# Volcano slope from degrees of rate control: limits and scaling

## General result

Premises: steady state on one branch, fixed temperature $T$ and gas composition, gas free energies independent of the descriptor $D$. Every transition state (TS) and intermediate has $G_i=m_iD+c_i$. Define, with all other $G_j$ fixed,

$$X_i=\frac{\partial\ln r}{\partial(-G_i/kT)} .$$

The chain rule gives

$$\frac{d\ln r}{dD}=-\frac1{kT}\sum_i X_i m_i .$$

- A smooth interior maximum satisfies $\sum_i X_im_i=0$.
- Lowering every TS by $\epsilon$ multiplies every rate constant by $e^{\epsilon/kT}$. The steady-state coverages stay put and $r$ gains the same factor, so $\sum_{\rm TS}X_i=1$.

## Model: CO oxidation on CO-covered Pt

Let $D$ be the CO adsorption energy (more negative means stronger binding). Premises:

- CO adsorption is equilibrated, with $G_{\rm CO}=D+c_{\rm CO}$.
- O$_2$ adsorbs reversibly on one site (TS 1, $G_1=c_1$), then dissociates irreversibly using a second free site (TS 2, $G_2=mD+c_2$, $0<m<1$).
- CO* removes O* at once. O$_2$* and O* are dropped from the site balance.
- Sites mix randomly, and rate constants have the prefactor $kT/h$.

All $G$ refer to free sites and to the gas at its actual pressures. Let $a=e^{-G_{\rm CO}/kT}$, so $\theta=a/(1+a)$ is the CO coverage and $1/(1+a)$ the free fraction. The steady state of O$_2$* gives the O$_2$ consumption rate per site, $r$:

$$\frac{kT}{h\,r}=e^{G_1/kT}(1+a)+e^{G_2/kT}(1+a)^2 .$$

The energy of O$_2$* cancels. The two terms are resistances in series, and $X_1,X_2$ are their shares:

$$X_1+X_2=1,\qquad X_{\rm CO}=-\theta(1+X_2).$$

## Dimensionless groups

The slope depends on three pure numbers:

$$x=\frac{D+c_{\rm CO}}{kT}=-\ln a,\quad m,\quad \rho=e^{\Delta/kT},\quad \Delta=c_2-c_1-m\,c_{\rm CO}.$$

With $R=X_2/X_1=\rho\,a^{-m}(1+a)$,

$$S\equiv kT\frac{d\ln r}{dD}=\theta(1+X_2)-mX_2 .$$

## Regimes of $x$

**Outer limits, fixed $\rho$.** Here $R\to\infty$ and $X_1\simeq1/R$:

- $x\to-\infty$: $S\simeq 2-m-(1-m)\,a^{-(1-m)}/\rho$
- $x\to+\infty$: $S\simeq -m+m\,a^{m}/\rho$

**Inner limits, $\rho\ll1$.** Where $R\ll1$, $X_2\simeq R$:

- $a\gg1$: $S\simeq 1-1/a+(1-m)\rho\,a^{1-m}$
- $a\ll1$: $S\simeq a-m\rho\,a^{-m}$

The slopes run $2-m,\ 1,\ 0,\ -m$ from strong to weak binding. Setting the leading form of $R$ to 1, and $\theta=1/2$ in the middle, locates the crossovers:

$$D_L=-c_{\rm CO}+\frac{\Delta}{1-m},\quad D_0=-c_{\rm CO},\quad D_R=-c_{\rm CO}-\frac{\Delta}{m}.$$

Since $d\ln R/d\ln a=\theta-m$, $R$ is smallest at $\theta=m$. TS 1 therefore dominates somewhere if and only if $\rho<m^m(1-m)^{1-m}$.

## Apex

$S=0$ becomes

$$a^{1+m}=\rho(1+a)\,[m-(2-m)a].$$

For $a>0$ the left side rises and the right side falls, so there is one root. $S$ changes from positive to negative there as $x$ grows: one maximum.

**Regimes of $\rho$** (expand about the leading root):

- $\rho\ll1$: $a\simeq a_s\left[1-\dfrac{2(1-m)}{m(1+m)}a_s\right]$, $a_s=(m\rho)^{1/(1+m)}$
- $\rho\gg1$: $a\simeq a_0-\dfrac{a_0^{1+m}}{2\rho}$, $a_0=\dfrac{m}{2-m}$, hence $\theta\to m/2$

The leading roots meet at $\rho_c=m^m/(2-m)^{1+m}$.

**Regimes of $m$, fixed $\rho$:**

- $m\to0$: with $a_m=\rho m/(1+2\rho)$,
$$a\simeq a_m\left\{1+\frac{m}{1+2\rho}\left[\ln\frac1{a_m}+\frac{2\rho(1+\rho)}{1+2\rho}\right]\right\}$$
- $m\to1$: with $a_1=\sqrt{\rho/(1+\rho)}$,
$$a\simeq a_1\left\{1+\frac{1-m}{2}\left[\frac{\ln a_1}{1+\rho}-(1+a_1)^2\right]\right\}$$

## Numbers

Take $T=$ 500 K. Assumed model parameters: $D=$ −1.2 eV for the CO-covered surface, $m=$ 0.5, $c_{\rm CO}=$ 0.9 eV, $c_1=$ 0.8 eV, $c_2=$ 1.15 eV. The results belong to this model.

| Quantity | Value |
|---|---|
| $kT$ | 0.0431 eV |
| $\rho$; $\rho_c$ | 0.0982; 0.385 |
| $D_L$; $D_0$; $D_R$ | −1.10; −0.900; −0.700 eV |
| $\theta$ at $D$ | 0.999 |
| $X_1$; $X_2$; $X_{\rm CO}$ at $D$ | 0.238; 0.762; −1.76 |
| $S$ at $D$: full; outer expansion | 1.38; 1.34 |
| $d\ln r/dD$ at $D$ | 32.0 eV$^{-1}$ |
| $r$ at $D$ | 20.3 s$^{-1}$ |
| Apex $a$: full; small-$\rho$ expansion | 0.110; 0.110 |
| Apex $D$ | −0.805 eV |
| $r_{\rm apex}/r(D)$ | 3010 |

The covered surface lies on the strong-binding side of $D_L$. Weakening CO adsorption raises the rate until the apex, which lies between $D_0$ and $D_R$.

The plot below shows $S$ against $D$ for the model's $c_2=$ 1.15 eV and for a lower value, with $T=$ 500 K, $m=$ 0.5, $c_{\rm CO}=$ 0.9 eV and $c_1=$ 0.8 eV held fixed. With the lower $c_2$ the slope steps through all four limits $2-m$, $1$, $0$ and $-m$, whereas with the model's value the crossovers lie so close together that the two inner plateaus merge into one continuous fall. Each curve crosses zero once, at its apex.

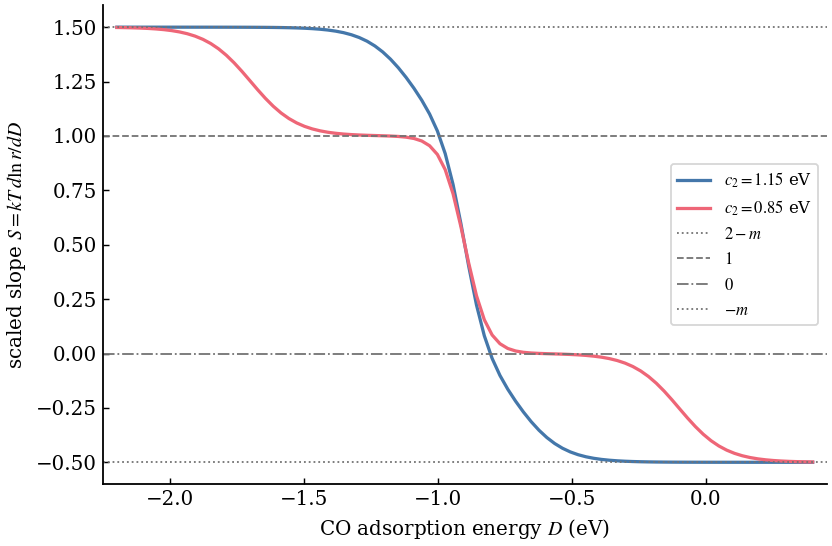

